# Maximum creep rate in the Alexander–Haasen model

## 1. Premises and conventions

A crystal volume element deforms by glide on one slip system. The quantities are:

- $\tau>0$: resolved shear stress, held constant in time;
- $\rho(t)$: dislocation length per volume, with every dislocation mobile;
- $b$: magnitude of the Burgers vector;
- $v$: mean glide speed;
- $\gamma$: plastic engineering shear on the slip system. "Creep rate" means $\dot\gamma$.

**P1, Orowan's law.** Glide of the density $\rho$ at speed $v$ produces
$$\dot\gamma=\rho\,b\,v .$$

**P2, back stress.** The dislocations screen the applied stress by $A\sqrt\rho$, with $A>0$. The effective stress is
$$\tau_{\rm eff}=\tau-A\sqrt\rho ,\qquad 0\le A\sqrt\rho\le\tau .$$
If $A\sqrt\rho\ge\tau$, the model sets $v=0$.

**P3, glide speed.** With a stress exponent $m>0$ and an activation energy $U$,
$$v=B\,\tau_{\rm eff}^{\,m}\,e^{-U/k_BT}.$$
$B$ has the unit m s$^{-1}$ Pa$^{-m}$.

**P4, multiplication.** Moving dislocations generate new length at the rate
$$\dot\rho=K\,\rho\,\tau_{\rm eff}\,v ,\qquad K>0 .$$

**P5, constants.** $A$, $B$, $K$, $U$, $b$ and $m$ depend on neither $\tau$ nor $T$. The temperature $T$ is constant during the creep run.

**P6, start.** At $t=0$ the density is $\rho_0>0$, with $A\sqrt{\rho_0}<\tau$.

P1 to P3 combine into
$$\dot\gamma(\rho)=\rho\,b\,B\,(\tau-A\sqrt\rho)^m\,e^{-U/k_BT}. \tag{1}$$

Two factors compete. More dislocations carry more strain, but they also lower the stress that drives each of them.

## 2. Scaled form

Let $x$ be the fraction of the applied stress that is screened:
$$x=\frac{A\sqrt\rho}{\tau},\qquad \rho=\frac{\tau^2x^2}{A^2},\qquad \tau_{\rm eff}=\tau(1-x). \tag{2}$$

Insert (2) into (1):
$$\dot\gamma=S\,f(x),\qquad S=\frac{bB\,\tau^{m+2}}{A^2}\,e^{-U/k_BT},\qquad f(x)=x^2(1-x)^m. \tag{3}$$

Two powers of $\tau$ come from the density and $m$ powers from the glide speed. The function $f$ contains no material constant except $m$.

## 3. Position of the maximum

Differentiate $f$ for $0<x<1$:
$$f'(x)=2x(1-x)^m-m\,x^2(1-x)^{m-1}.$$
Take out the common factor:
$$f'(x)=x(1-x)^{m-1}\,\bigl[\,2(1-x)-mx\,\bigr]=x(1-x)^{m-1}\,\bigl[\,2-(m+2)x\,\bigr]. \tag{4}$$

The prefactor is positive on $0<x<1$, so the bracket sets the sign. It is positive below
$$x_*=\frac{2}{m+2} \tag{5}$$
and negative above. Hence $f$ rises on $(0,x_*)$ and falls on $(x_*,1)$. The point $x_*$ is the single maximum on $[0,1]$.

Return to the density with (2):
$$\boxed{\;\sqrt{\rho_*}=\frac{2\tau}{(m+2)A}\;} \tag{6}$$

At this density the applied stress divides into
$$A\sqrt{\rho_*}=\frac{2\tau}{m+2},\qquad \tau_{\rm eff,*}=\frac{m\,\tau}{m+2}. \tag{7}$$
The ratio of back stress to effective stress is $2/m$.

## 4. Height of the maximum

Put $x_*$ into $f$, using $1-x_*=m/(m+2)$:
$$f(x_*)=\left(\frac{2}{m+2}\right)^2\left(\frac{m}{m+2}\right)^m=\frac{4\,m^m}{(m+2)^{m+2}}. \tag{8}$$

Multiply by $S$:
$$\boxed{\;\dot\gamma_{\max}=\frac{4\,m^m}{(m+2)^{m+2}}\;\frac{bB}{A^2}\;\tau^{m+2}\,e^{-U/k_BT}\;} \tag{9}$$

**Second proof, without derivatives.** The weighted inequality of arithmetic and geometric means applies to the positive numbers $x/2$, with weight $2/(m+2)$, and $(1-x)/m$, with weight $m/(m+2)$:
$$\left[\left(\frac x2\right)^2\left(\frac{1-x}{m}\right)^m\right]^{1/(m+2)}\le\frac{2}{m+2}\,\frac x2+\frac{m}{m+2}\,\frac{1-x}{m}=\frac{1}{m+2}.$$
Raise both sides to the power $m+2$ and multiply by $4m^m$. This gives $f(x)\le 4m^m/(m+2)^{m+2}$, in agreement with (8). Equality requires $x/2=(1-x)/m$, which is (5).

**Shape near the top.** From $\ln f=2\ln x+m\ln(1-x)$,
$$\left.\frac{d^2\ln f}{dx^2}\right|_{x_*}=-\frac{2}{x_*^2}-\frac{m}{(1-x_*)^2}=-\frac{(m+2)^2}{2}-\frac{(m+2)^2}{m}=-\frac{(m+2)^3}{2m}. \tag{10}$$
Let $\sqrt\rho=(1+\delta)\sqrt{\rho_*}$, so that $x-x_*=2\delta/(m+2)$. Taylor expansion then gives
$$\frac{\dot\gamma}{\dot\gamma_{\max}}=1-\frac{m+2}{m}\,\delta^2+O(\delta^3).$$
The first-order term vanishes because $x_*$ is a stationary point.

## 5. Does the creep run pass through the maximum?

Equation (9) maximises over density. A creep run follows $\rho(t)$, so it must be shown that the run reaches $\rho_*$.

P3 and P4 give
$$\dot\rho=KB\,e^{-U/k_BT}\,\rho\,(\tau-A\sqrt\rho)^{m+1}.$$
By the chain rule, $\dot x=\dfrac{A}{2\tau\sqrt\rho}\,\dot\rho=\dfrac{x}{2\rho}\,\dot\rho$. Therefore
$$\dot x=\kappa\,x(1-x)^{m+1},\qquad \kappa=\tfrac12\,KB\,\tau^{m+1}e^{-U/k_BT}. \tag{11}$$

Let $x_0=A\sqrt{\rho_0}/\tau$.

**Case $x_0<x_*$.** For $x_0\le x\le x_*$,
$$\dot x\ge\kappa\,x_0(1-x_*)^{m+1}>0 .$$
The speed has a positive lower bound, so $x$ reaches $x_*$ after a finite time $t_*$. It then keeps growing. It does not reach 1 in finite time, because $\int dx/[x(1-x)^{m+1}]$ diverges at $x=1$ for $m>0$. By the sign of (4), $\dot\gamma$ rises until $t_*$ and falls afterwards. Its maximum in time is (9), which contains neither $\rho_0$ nor $K$.

**Case $x_0=x_*$.** The run starts at the maximum (9), and $\dot\gamma$ falls from there.

**Case $x_*<x_0<1$.** The rate falls from the start. The largest rate of the run is $S f(x_0)<\dot\gamma_{\max}$, and it depends on $\rho_0$.

The peak rate is thus independent of the initial density under the condition
$$0<\rho_0\le\rho_*=\frac{4\tau^2}{(m+2)^2A^2}. \tag{12}$$

## 6. Stress and temperature dependence

Under P5 and (12), the logarithm of (9) gives
$$\frac{\partial\ln\dot\gamma_{\max}}{\partial\ln\tau}=m+2,\qquad -\frac{\partial\ln\dot\gamma_{\max}}{\partial(1/k_BT)}=U. \tag{13}$$

Compare the stress exponent at fixed density, from (1):
$$\left.\frac{\partial\ln\dot\gamma}{\partial\ln\tau}\right|_\rho=\frac{m\,\tau}{\tau-A\sqrt\rho}=\frac{m}{1-x}. \tag{14}$$
It tends to $m$ for $x\to0$ and equals $m+2$ at $x_*$. The agreement with (13) follows from the chain rule. When $\tau$ changes, $\rho_*$ shifts too, but $\partial\dot\gamma/\partial\rho=0$ at $\rho_*$, so the shift adds nothing to first order.

## 7. Time and strain at the maximum

The initial density drops out of the peak height, but it stays in the time of the peak.

**Time.** Separate (11):
$$\kappa\,t_*=\int_{x_0}^{x_*}\frac{dx}{x(1-x)^{m+1}}. \tag{15}$$
The integrand is positive, so a larger $x_0$ gives a smaller $t_*$. For $m=1$, $x_*=2/3$ and
$$\frac{1}{x(1-x)^2}=\frac1x+\frac{1}{1-x}+\frac{1}{(1-x)^2}.$$
Integrate term by term. At the upper limit $x/(1-x)=2$ and $1/(1-x)=3$, hence
$$t_*=\frac1\kappa\left[\ln2+3-\ln\frac{x_0}{1-x_0}-\frac{1}{1-x_0}\right]\qquad(m=1). \tag{16}$$
For $x_0\to0$ the bracket approaches $\ln(1/x_0)+2+\ln2$. The dependence on the initial density is then logarithmic.

**Strain.** Divide (3) by (11):
$$\frac{d\gamma}{dx}=\frac{S\,x^2(1-x)^m}{\kappa\,x(1-x)^{m+1}}=\frac{2b\tau}{KA^2}\,\frac{x}{1-x}.$$
Since $x/(1-x)=-1+1/(1-x)$, the shear accumulated up to the maximum is
$$\gamma_*=\frac{2b\tau}{KA^2}\left[\ln\frac{1-x_0}{1-x_*}-(x_*-x_0)\right]. \tag{17}$$
$B$ and $U$ have cancelled. At fixed $\tau$ and $\rho_0$, a change of temperature alters the time to the maximum but not the strain at which it occurs.

Both $\dot\gamma_{\max}$ and $1/t_*$ carry the factor $e^{-U/k_BT}$. Their ratio $\dot\gamma_{\max}t_*$ is therefore independent of temperature as well.

## 8. Illustration: a wafer under steady support load

**Model.** Take a volume element near a support of a model semiconductor wafer at 1150 °C, so $T=$ 1423.15 K. The support load holds the resolved shear stress at $\tau=$ 0.2 MPa. One slip system is active. The model parameters are all assumed:

| Parameter | Assumed value |
|---|---|
| $m$ | 1 |
| $b$ | 0.38 nm |
| $A$ | 4 N/m |
| $B$ | 0.01 m s$^{-1}$ Pa$^{-1}$ |
| $U$ | 2.2 eV |
| $K$ | 5 × 10⁻⁴ m/N |

The results below belong to this model wafer.

**Step 1, density at the maximum.** For $m=1$, (6) reads $\sqrt{\rho_*}=\dfrac23\,\dfrac{\tau}{A}$. This gives $\rho_*=$ 1.11 × 10⁵ cm$^{-2}$.

**Step 2, glide speed at the maximum.** By (7) the effective stress is $\tau/3=$ 0.0667 MPa. P3 gives $v_*=B(\tau/3)e^{-U/k_BT}=$ 10.8 µm/s.

**Step 3, maximum creep rate.** For $m=1$, (9) becomes
$$\dot\gamma_{\max}=\frac{4}{27}\,\frac{bB\,\tau^3}{A^2}\,e^{-U/k_BT}.$$
Its value is 4.56 × 10⁻⁶ s$^{-1}$. The product $\rho_*bv_*$ from steps 1 and 2 gives the same value.

**Step 4, two initial densities.** The rate constant of (11) is $\kappa=\tfrac12KB\tau^2e^{-U/k_BT}=$ 0.00162 s$^{-1}$. Equations (16) and (17) give:

| $\rho_0$ (cm$^{-2}$) | $x_0$ | $t_*$ (s) | $\gamma_*$ (%) | $\dot\gamma_{\max}$ (s$^{-1}$) |
|---|---|---|---|---|
| 10 | 0.00632 | 4780 | 0.821 | 4.56 × 10⁻⁶ |
| 1000 | 0.0632 | 3290 | 0.817 | 4.56 × 10⁻⁶ |

Both initial densities lie below $\rho_*$, so (12) holds and the two runs share one peak rate. The run with more initial dislocations reaches it earlier.

**Step 5, a start above $\rho_*$.** For $\rho_0=$ 2 × 10⁵ cm$^{-2}$ the screened fraction is $x_0=$ 0.894, which lies between $x_*=2/3$ and 1. The creep rate starts at 2.60 × 10⁻⁶ s$^{-1}$, below $\dot\gamma_{\max}$, and falls from there. Condition (12) is violated, and the largest rate of this run depends on its initial density.

How does the initial density change the course of the creep rate in time? The plot shows $\dot\gamma(t)$ for the three values of $\rho_0$, with $m=1$, $\tau=$ 0.2 MPa and a temperature of 1150 °C held fixed. The two runs that start below $\rho_*$ peak at different times but touch the same line $\dot\gamma_{\max}$, while the run that starts above $\rho_*$ stays below this line and only falls.

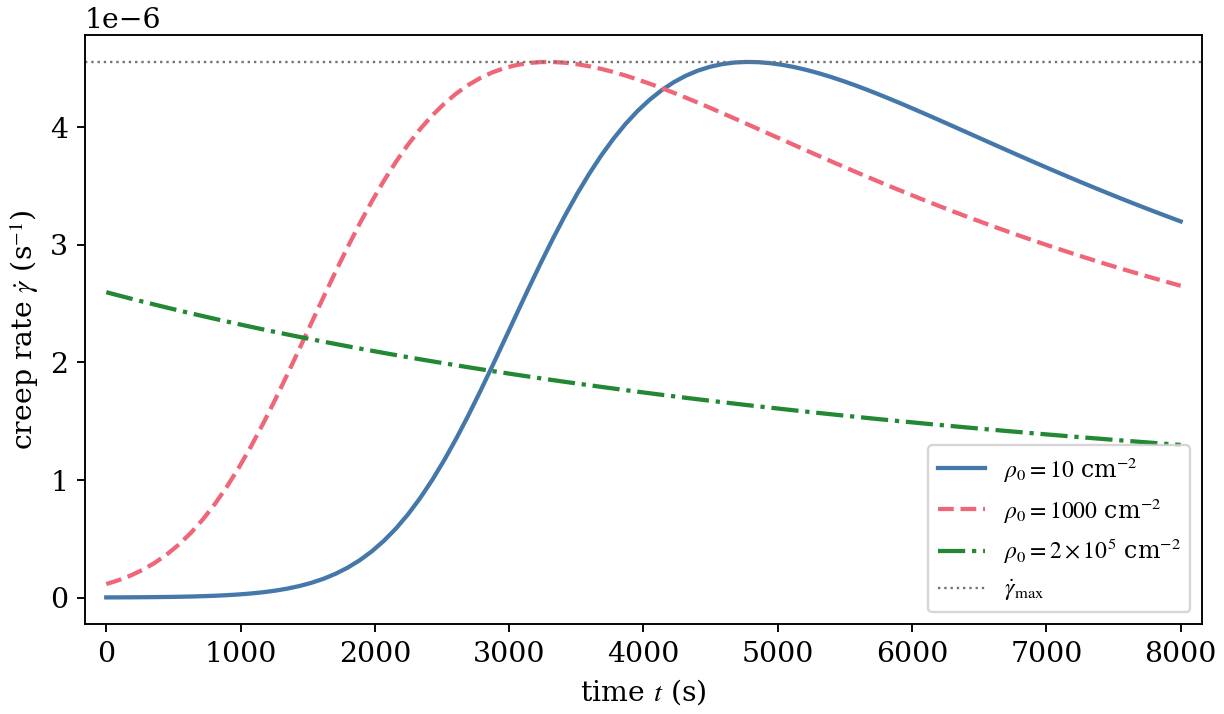

**Step 6, doubled load.** If the support load doubles $\tau$ at the same temperature, (9) multiplies the peak rate by $2^3=8$. The density $\rho_*$ grows fourfold, so the two runs in the table still satisfy (12).